Diffusion-Broadened Altered Layer in a Receding Target

An alloy of elements A and B fills the half-space x > 0, where x is the depth below its instantaneous surface. Sputtering removes material, so the surface moves into the solid at speed v > 0. The symbol c denotes the atomic fraction of A, with bulk value c_b between 0 and 1. Four premises hold throughout:

• The total atomic density n is uniform, and incident ions are not retained.
• Atoms leave by sputtering alone, and they come from the surface, where c = c₀.
• The component yields Y_A and Y_B are constants. An incident ion ejects on average Y_A c₀ atoms of A and Y_B (1 − c₀) atoms of B.
• A and B interdiffuse with a coefficient D > 0, which is bounded and may depend on x until it is declared constant.

The yield ratio is r = Y_A/Y_B.

Problem 1. Transport seen from the moving surface

Find the equation for c(x, t) and the condition it obeys at x = 0.

Solution. In the frame of the surface, the solid drifts toward x = 0 at speed v. Drift carries n v c atoms of A per area and time toward the surface. Fick's law adds n D ∂c/∂x in the same direction, since A moves toward smaller x when c increases with x. The flux of A toward the surface is therefore

J = n (v c + D ∂c/∂x).

A slice between x and x + dx gains what enters at its deep side and loses what leaves at its shallow side. Hence

∂c/∂t = ∂/∂x (D ∂c/∂x + v c).

At the surface, n v atoms leave per area and time. The fraction of A among them follows from the yields:

f(c₀) = Y_A c₀ / [Y_A c₀ + Y_B (1 − c₀)] = r c₀ / (1 + (r − 1) c₀).

The surface plane stores no atoms, so the arriving flux equals the emitted flux:

v c₀ + D ∂c/∂x = v f(c₀) at x = 0.

Problem 2. The surface composition without solving for the profile

Find the steady surface fraction c_s, and determine how it depends on D.

Solution. In the steady state ∂c/∂t = 0, so J has the same value at every depth. Deep in the target c = c_b and the gradient vanishes, which gives J = n v c_b. At the surface the same flux is n v f(c_s). Therefore

f(c_s) = c_b.

The sputtered flux has the bulk composition. Written as a ratio, the condition is

c_s/(1 − c_s) = (1/r) c_b/(1 − c_b),

and its solution is

c_s = c_b / [c_b + r (1 − c_b)].

D does not appear, and the argument did not require it to be constant. At fixed c_b, the yield ratio alone sets c_s. Subtraction gives the surface depletion

c_b − c_s = (r − 1) c_b (1 − c_b) / [c_b + r (1 − c_b)],

which is positive for r > 1: the element with the larger component yield is depleted at the surface.

Problem 3. The steady profile and its depth

Find c(x), first for D(x) and then for constant D. For constant D, find the mean depth of the depletion and the amount of A that is missing.

Solution. Setting J = n v c_b at every depth gives a first-order equation:

D(x) dc/dx = −v (c − c_b).

Separation of variables, with c(0) = c_s, yields

c(x) = c_b + (c_s − c_b) exp[−v ∫₀ˣ dx′/D(x′)].

Because D is bounded, the integral grows without limit and c tends to c_b. For constant D the profile becomes

c(x) = c_b + (c_s − c_b) exp(−v x/D).

The decay length is L = D/v. Weighting depth by the depletion c_b − c gives the mean depth

∫₀^∞ x exp(−x/L) dx / ∫₀^∞ exp(−x/L) dx = L² / L = L.

The number of missing A atoms per area is n M, where

M = ∫₀^∞ (c_b − c) dx = (c_b − c_s) L.

M is a length: the thickness of a layer of atomic density n that would hold the missing atoms.

The gradient at the surface is (c_b − c_s)/L, so diffusion delivers n D (c_b − c_s)/L = n v (c_b − c_s) atoms of A per area and time. A larger D makes the gradient smaller in the same proportion and leaves this supply unchanged. This is how D can set the depth of the layer without changing c_s.

Problem 4. Erosion needed to build the layer

A target with r > 1 and constant D starts with c = c_b everywhere. Its speed v may vary with time before it settles at the steady value used in L. Both elements remain present at the surface. Find a lower bound on the eroded depth z at which the missing amount reaches a fraction q of its steady value.

Solution. Let m(t) = ∫₀^∞ (c_b − c) dx be the missing amount during the transient. Integrating the transport equation over depth and using the surface condition gives

dm/dt = v [f(c₀) − c_b].

Since dz = v dt, this becomes dm/dz = f(c₀) − c_b. The missing atoms are those emitted in excess of the bulk proportion.

The next step is to show that c₀ cannot exceed c_b. If c exceeded c_b anywhere, the maximum principle for the transport equation would place its largest value up to that time at the surface, with ∂c/∂x ≤ 0 there. The surface condition, however, gives

D ∂c/∂x = v [f(c₀) − c₀] = v (r − 1) c₀ (1 − c₀) / [1 + (r − 1) c₀] > 0.

This contradiction proves c₀ ≤ c_b. Because f increases with c₀, it follows that f(c₀) ≤ f(c_b), and integration over z gives

m ≤ [f(c_b) − c_b] z.

Setting m = q (c_b − c_s) L and inserting the expressions for f and c_s yields

z ≥ q L [1 + (r − 1) c_b] / [r − (r − 1) c_b].

The erosion required by this bound is proportional to D/v.

Problem 5. A silver–palladium target

An Ag–Pd target at 600 K erodes at a steady speed of 2 nm/s. Take Ag as element A. The model uses these assumed parameters: bulk Ag fraction c_b = 0.6, yield ratio r = Y_Ag/Y_Pd = 1.5, and constant interdiffusion coefficient D = 20 nm²/s at 600 K. Find the steady layer and the least erosion needed to build nine tenths of its missing amount. Then repeat the calculation at 650 K with the same v, c_b and r, taking D proportional to exp(−Q/k_B T) with an assumed activation energy Q = 1 eV.

Solution. The surface fraction follows from Problem 2:

c_s = c_b / [c_b + r (1 − c_b)] = 0.500.

The surface is depleted in Ag, while the steady sputtered flux contains the bulk Ag fraction 0.6.

At 600 K the decay length is

L = D/v = 10 nm,

and the missing Ag corresponds to M = (c_b − c_s) L = 1 nm. By Problem 4, the target must lose at least 9.75 nm before nine tenths of this amount is missing.

Of the Ag flux reaching the surface, the drift part divided by n is v c_s = 1 nm/s, and the diffusive part divided by n is v (c_b − c_s) = 0.200 nm/s. Their sum is v c_b = 1.20 nm/s, as the steady state requires.

At the higher temperature, the diffusion coefficient is

D(650 K) = D(600 K) exp[−(Q/k_B)(1/650 K − 1/600 K)] = 88.5 nm²/s.

The decay length becomes 44.3 nm, larger by the factor 4.43. The missing amount and the erosion bound grow by the same factor, to 4.43 nm and 43.2 nm. The steady Ag fractions are:

Depth | At 600 K | At 650 K
Surface | 0.500 | 0.500
10 nm | 0.563 | 0.520
30 nm | 0.595 | 0.549

In this model, heating extends the Ag-depleted layer deeper into the target and leaves the surface composition unchanged. The numerical values belong to the assumed parameters. The separation of roles follows from the premises: r and c_b fix c_s, while D and v fix the depth D/v.

Temperature is varied between the two steady Ag profiles plotted here, from 600 K to 650 K, with v = 2 nm/s, c_b = 0.6, r = 1.5, D(600 K) = 20 nm²/s and Q = 1 eV held fixed. Both curves start at the same surface fraction c_s = 0.500, but the one for the higher temperature approaches the bulk fraction over a greater depth.

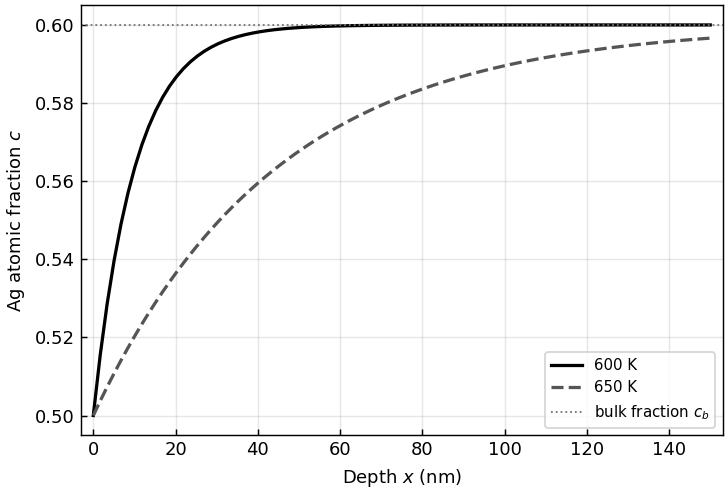

